# Scaling of the direct gap at K with hopping strength

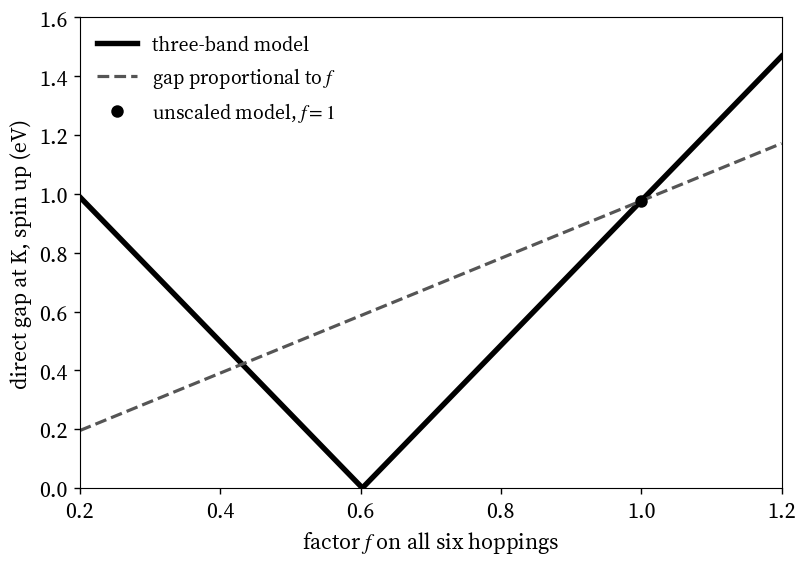

**Figure 1.** Direct spin-up gap at K in a three-band, nearest-neighbour tight-binding model of a dichalcogenide monolayer. All six hoppings are multiplied by $f$; on-site energies and spin-orbit constant are fixed. Solid: model. Dashed: proportional scaling through the unscaled gap (dot).

The gap at K follows a shifted linear law, $E_g=|Sf-D|$, with $S=2.46$ eV. Spin-orbit coupling splits the spin-up $d_{xy},d_{x^2-y^2}$ pair, and its upper level at $f=0$ is the one that becomes the valence state at $f=1$. $D$ is the height of this level above $d_{z^2}$ at $f=0$. Hopping raises $d_{z^2}$ at K and lowers the valence partner, so it must first cancel $D$. The levels cross at the corner of the solid line, $f_c=D/S$; to its right, $d_{z^2}$ is the conduction state. The corner is sharp because the two states do not mix at K.

The position of this corner fixes the relative response of the gap:

$$\frac{d\ln E_g}{d\ln f}=\frac{f}{f-f_c}.$$

With $f_c$ read from the horizontal axis, the response at the dot is about 2.5. Hoppings stronger by 20% should therefore widen the gap by about half, as the right-hand end of the solid line confirms; the dashed line gains only a fifth. The response grows as the corner is approached from the right, although the slope in eV stays constant.

The same construction gives the spin-down gap, which is not drawn. Reversing the spin lowers the valence level at K by twice the spin-orbit constant, 0.214 eV, and leaves $S$ and the conduction level unchanged. The right branch thus moves up by 0.214 eV, and its corner moves left by $0.214/2.46\approx0.09$. Inserting the shifted corner into the formula gives a response of about 2 at $f=1$: the wider gap is relatively less sensitive to hopping. These responses do not carry over directly to strain, which also moves the on-site energies and hence $D$.

Time and hardware: a run of the calculation behind this took 0.07 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
